# Appendix: Rate and overall quantum yield of a photochain with bimolecular termination

## 1. Premises and conventions

A photoinitiator Q absorbs light and splits into two radicals X. Each X adds to a monomer molecule M and so becomes a growing radical R, the chain carrier:

$$
\begin{aligned}
\mathrm{Q}+h\nu &\rightarrow 2\,\mathrm{X} && \text{rate } \phi I_a\\
\mathrm{X}+\mathrm{M} &\rightarrow \mathrm{R} && \text{immediately after X is formed}\\
\mathrm{R}+\mathrm{M} &\rightarrow \mathrm{R} && \text{rate } k_p[\mathrm{M}][\mathrm{R}]\\
\mathrm{R}+\mathrm{R} &\rightarrow \text{products without radicals} && \text{rate } k_t[\mathrm{R}]^2
\end{aligned}
$$

The symbol R stands for growing radicals of every length. The following premises hold throughout.

1. $I_a$ is the amount of photons absorbed per unit volume and time. The primary yield $\phi$ is the number of radical pairs formed per absorbed photon, and both members of a pair start chains.
2. The rates above count reaction events. One initiation event creates two carriers and one termination event removes two.
3. The constants $k_p$ and $k_t$ depend neither on chain length nor on position. Carriers have no other source or sink.
4. $[\mathrm{M}]$ and $[\mathrm{Q}]$ are uniform and keep their initial values, so the results are initial rates after the carrier concentration has settled.
5. Monochromatic, collimated light enters a plane layer of thickness $l$ at right angles. Q is the sole absorber, and no light is reflected back from the far face.

The polymerisation rate is defined as the rate of propagation, $R_p=k_p[\mathrm{M}][\mathrm{R}]$. The overall quantum yield is the number of propagation steps per absorbed photon, $\Phi=R_p/I_a$. Counting the monomer taken up by the radicals X as well would add $2\phi$ to $\Phi$, because two such additions follow each initiation event.

## 2. Carrier concentration at a uniform absorption rate

Premise 2 gives the carrier balance

$$
\frac{d[\mathrm{R}]}{dt}=2\phi I_a-2k_t[\mathrm{R}]^2. \tag{1}
$$

The right-hand side vanishes at the positive concentration

$$
[\mathrm{R}]_s=\left(\frac{\phi I_a}{k_t}\right)^{1/2}. \tag{2}
$$

The two factors of 2 cancel. If the termination constant were instead defined by a carrier loss $k_t'[\mathrm{R}]^2$, then $k_t'=2k_t$ and the same concentration would read $(2\phi I_a/k_t')^{1/2}$.

To show that the system reaches this state, substitute $\phi I_a=k_t[\mathrm{R}]_s^2$ into (1) and separate the variables:

$$
\frac{d[\mathrm{R}]}{[\mathrm{R}]_s^2-[\mathrm{R}]^2}=2k_t\,dt .
$$

Integration from $[\mathrm{R}]=0$ at $t=0$ gives $[\mathrm{R}]_s^{-1}\,\mathrm{artanh}([\mathrm{R}]/[\mathrm{R}]_s)=2k_t t$, and therefore

$$
[\mathrm{R}]=[\mathrm{R}]_s\tanh\frac{t}{\tau},\qquad
\tau=\frac{1}{2k_t[\mathrm{R}]_s}=\frac{1}{2(\phi I_a k_t)^{1/2}}. \tag{3}
$$

The carrier concentration thus rises monotonically to $[\mathrm{R}]_s$. The time $\tau$ is also the mean carrier lifetime in the steady state, since it equals the concentration $[\mathrm{R}]_s$ divided by the loss rate $2k_t[\mathrm{R}]_s^2$.

## 3. Rate and overall yield

Inserting (2) into the definitions of $R_p$ and $\Phi$ gives

$$
R_p=k_p[\mathrm{M}]\left(\frac{\phi I_a}{k_t}\right)^{1/2},\qquad
\Phi=k_p[\mathrm{M}]\left(\frac{\phi}{k_t I_a}\right)^{1/2}. \tag{4}
$$

At fixed $\phi$, $k_p$, $k_t$ and $[\mathrm{M}]$, the rate scales as $I_a^{1/2}$ and the overall yield as $I_a^{-1/2}$. The reason is visible in (3): more light means more carriers, each of which lives for a shorter time and propagates fewer times. The number of propagation steps per carrier started, the kinetic chain length, is

$$
\nu=\frac{R_p}{2\phi I_a}=\frac{\Phi}{2\phi}. \tag{5}
$$

## 4. Absorption in a layer of finite thickness

Let $I_0$ be the amount of photons entering the layer per unit area and time, and let $x$ be the depth. The Beer–Lambert law is $dI/dx=-aI$, where $a$ is the natural (Napierian) absorption coefficient. With a decadic molar absorption coefficient $\varepsilon$,

$$
a=\varepsilon[\mathrm{Q}]\ln 10 .
$$

The flux at depth $x$ is $I_0e^{-ax}$. The local absorption rate per volume is the loss of flux per unit depth,

$$
I_a(x)=-\frac{dI}{dx}=aI_0e^{-ax}. \tag{6}
$$

Its average over the layer is

$$
\langle I_a\rangle=\frac1l\int_0^l aI_0e^{-ax}\,dx=\frac{I_0\left(1-e^{-al}\right)}{l}. \tag{7}
$$

Because (4) is not linear in $I_a$, the average rate depends on whether the carriers move between depths before they terminate. Two limiting premises are treated.

### Carriers that do not mix

Suppose that each carrier terminates at the depth at which it was formed. Balance (1) then holds separately at every depth, with $I_a(x)$ from (6), and

$$
[\mathrm{R}]_s(x)=\left(\frac{\phi aI_0}{k_t}\right)^{1/2}e^{-ax/2}. \tag{8}
$$

The carrier concentration decays with half the exponent of the light. Averaging the square root of (6) gives

$$
\frac1l\int_0^l (aI_0)^{1/2}e^{-ax/2}\,dx
=(aI_0)^{1/2}\,\frac{2\left(1-e^{-al/2}\right)}{al},
$$

so the layer-averaged rate is

$$
\langle R_p\rangle_{\text{unmixed}}=k_p[\mathrm{M}]\left(\frac{\phi aI_0}{k_t}\right)^{1/2}\frac{2\left(1-e^{-al/2}\right)}{al}. \tag{9}
$$

The overall yield of the layer is the total propagation divided by the total absorption, which is the ratio of (9) to (7). Using $1-e^{-al}=(1-e^{-al/2})(1+e^{-al/2})$,

$$
\Phi_{\text{unmixed}}=k_p[\mathrm{M}]\left(\frac{\phi}{k_t aI_0}\right)^{1/2}\frac{2}{1+e^{-al/2}}. \tag{10}
$$

At fixed $a$ and $l$ the exponents of Section 3 survive: the rate scales as $I_0^{1/2}$ and the yield as $I_0^{-1/2}$.

### Carriers that mix completely

Suppose instead that mixing keeps $[\mathrm{R}]$ uniform and that no carriers are lost through the faces. Averaging the balance over the layer replaces $I_a$ in (1) by $\langle I_a\rangle$, and (4) gives

$$
\langle R_p\rangle_{\text{mixed}}=k_p[\mathrm{M}]\left(\frac{\phi I_0\left(1-e^{-al}\right)}{k_t l}\right)^{1/2}. \tag{11}
$$

### Comparison of the two premises

Write $u=al$. Dividing (9) by (11) and factorising $1-e^{-u}$ as before gives

$$
\frac{\langle R_p\rangle_{\text{unmixed}}}{\langle R_p\rangle_{\text{mixed}}}
=\frac{2\left(1-e^{-u/2}\right)}{\left[u\left(1-e^{-u}\right)\right]^{1/2}}
=\left[\frac4u\,\frac{1-e^{-u/2}}{1+e^{-u/2}}\right]^{1/2}
=\left[\frac{\tanh(u/4)}{u/4}\right]^{1/2}. \tag{12}
$$

Since $\tanh y<y$ for $y>0$, the ratio is below 1 at every finite thickness, and it tends to 1 as $u\to0$. Both premises refer to the same absorbed light, so (12) is also the ratio of the overall yields.

## 5. The absorption that maximises the unmixed rate

Let $I_0$, $l$, $\phi$ and $[\mathrm{M}]$ be fixed while $a$ is varied through the initiator concentration. Substituting $a=u/l$ into (9) shows that the unmixed rate is proportional to

$$
f(u)=\frac{1-e^{-u/2}}{u^{1/2}},\qquad
f'(u)=\frac{e^{-u/2}\left(1+u-e^{u/2}\right)}{2u^{3/2}}. \tag{13}
$$

With $w=u/2$, the sign of $f'$ is opposite to that of $g(w)=e^w-1-2w$. This function has $g(0)=0$, $g'(0)=-1$ and $g''(w)=e^w>0$. It therefore falls below zero at first and then crosses zero once at positive $w$. Hence $f$ has a single maximum, at

$$
e^{u^*/2}=1+u^* , \tag{14}
$$

whose positive solution is $u^*=$ 2.513. Beyond this value more initiator lowers the unmixed rate, because the extra light absorbed near the entrance is used at a lower yield. The mixed rate (11) behaves differently: it is proportional to $(1-e^{-u})^{1/2}$ and increases with $u$ throughout.

## 6. Numerical illustration: photoinitiated methyl methacrylate polymerisation

Consider a model layer of liquid methyl methacrylate, 5 mm thick, containing 40 mol m$^{-3}$ of photoinitiator. Light of vacuum wavelength $\lambda=$ 365 nm enters the liquid with irradiance $E_0=$ 10 W m$^{-2}$.

The remaining parameters are assumed:

- monomer concentration $[\mathrm{M}]=$ 9000 mol m$^{-3}$
- decadic molar absorption coefficient of the initiator $\varepsilon=$ 15 m$^2$ mol$^{-1}$
- primary yield $\phi=$ 0.6
- propagation constant $k_p=$ 0.3 m$^3$ mol$^{-1}$ s$^{-1}$
- termination constant $k_t=$ 3 × 10⁴ m$^3$ mol$^{-1}$ s$^{-1}$, in the convention of Section 1

**Light.** One photon carries the energy $hc/\lambda$, with $c$ the speed of light, so the entering photon flux is

$$
I_0=\frac{E_0\lambda}{N_Ahc},
$$

which equals 3.05 × 10⁻⁵ mol m$^{-2}$ s$^{-1}$. The natural absorption coefficient is $a=$ 1380 m$^{-1}$, and $al=$ 6.91. By (7), the mean absorption rate is 0.00610 mol m$^{-3}$ s$^{-1}$.

**Carriers.** At the entrance face, (8) gives $[\mathrm{R}]_s=$ 9.18 × 10⁻⁴ mol m$^{-3}$, and (3) gives a lifetime of 0.0182 s. The lifetime grows with depth as $e^{ax/2}$ and reaches 0.574 s at the far face.

**Validity of the initial-rate premise.** Take the rates at 5 s after the light is switched on. With $[\mathrm{M}]$ and $[\mathrm{Q}]$ at their initial values, (3) puts the carrier concentration within one thousandth of its steady value even at the far face, where the approach is slowest. In the mixed case the approach is faster than at the far face, because $\langle I_a\rangle>I_a(l)$.

The local absorption rate never exceeds $aI_0$, so the carrier concentration never exceeds its steady value at the entrance. These bounds limit the consumption of monomer by that time to less than one hundredth at every depth. If each absorbed photon removes at most one initiator molecule, the same limit of one hundredth holds for the initiator.

**Rates and yields.** Equations (9), (10) and (11), with (5) for the chain length, give:

| Premise | Mean rate / mol m$^{-3}$ s$^{-1}$ | Overall yield $\Phi$ | Chain length $\nu$ |
|---|---|---|---|
| carriers do not mix | 0.695 | 114 | 95.0 |
| carriers mix completely | 0.943 | 155 | 129 |

The ratio of unmixed to mixed rate is 0.737, in agreement with (12).

**Effect of the initiator concentration.** The value of $al$ lies above $u^*$, so the unmixed layer contains more initiator than its optimum. By (14), the optimum concentration is $u^*/(\varepsilon l\ln10)=$ 14.6 mol m$^{-3}$. Diluting the initiator to this value at the same irradiance multiplies the unmixed rate by 1.22, giving a mean polymerisation rate of 0.851 mol m$^{-3}$ s$^{-1}$ in the model layer.

The initiator concentration $[\mathrm{Q}]$ is varied in the plot of the mean polymerisation rate under both premises, while the irradiance stays at 10 W m$^{-2}$, the thickness at 5 mm and the other parameters at their values above. The two rates nearly coincide at low concentration and separate as the layer absorbs more strongly. The unmixed rate passes through its maximum at the marked optimum and then declines, whereas the mixed rate levels off towards a plateau.

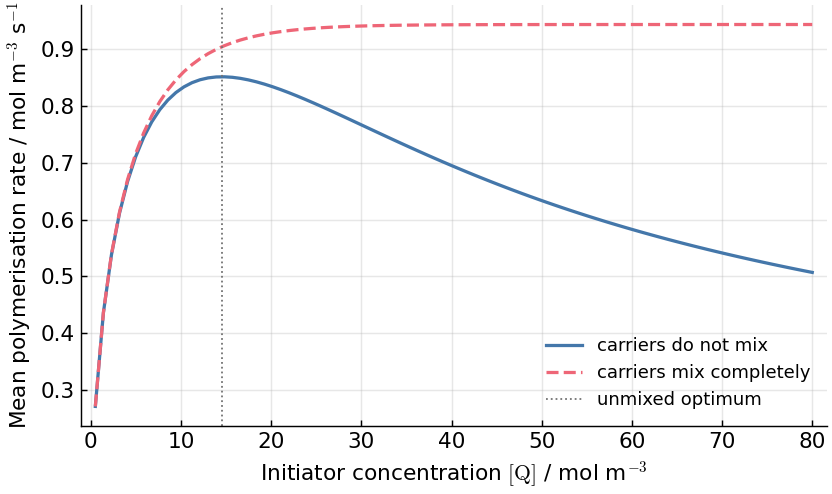

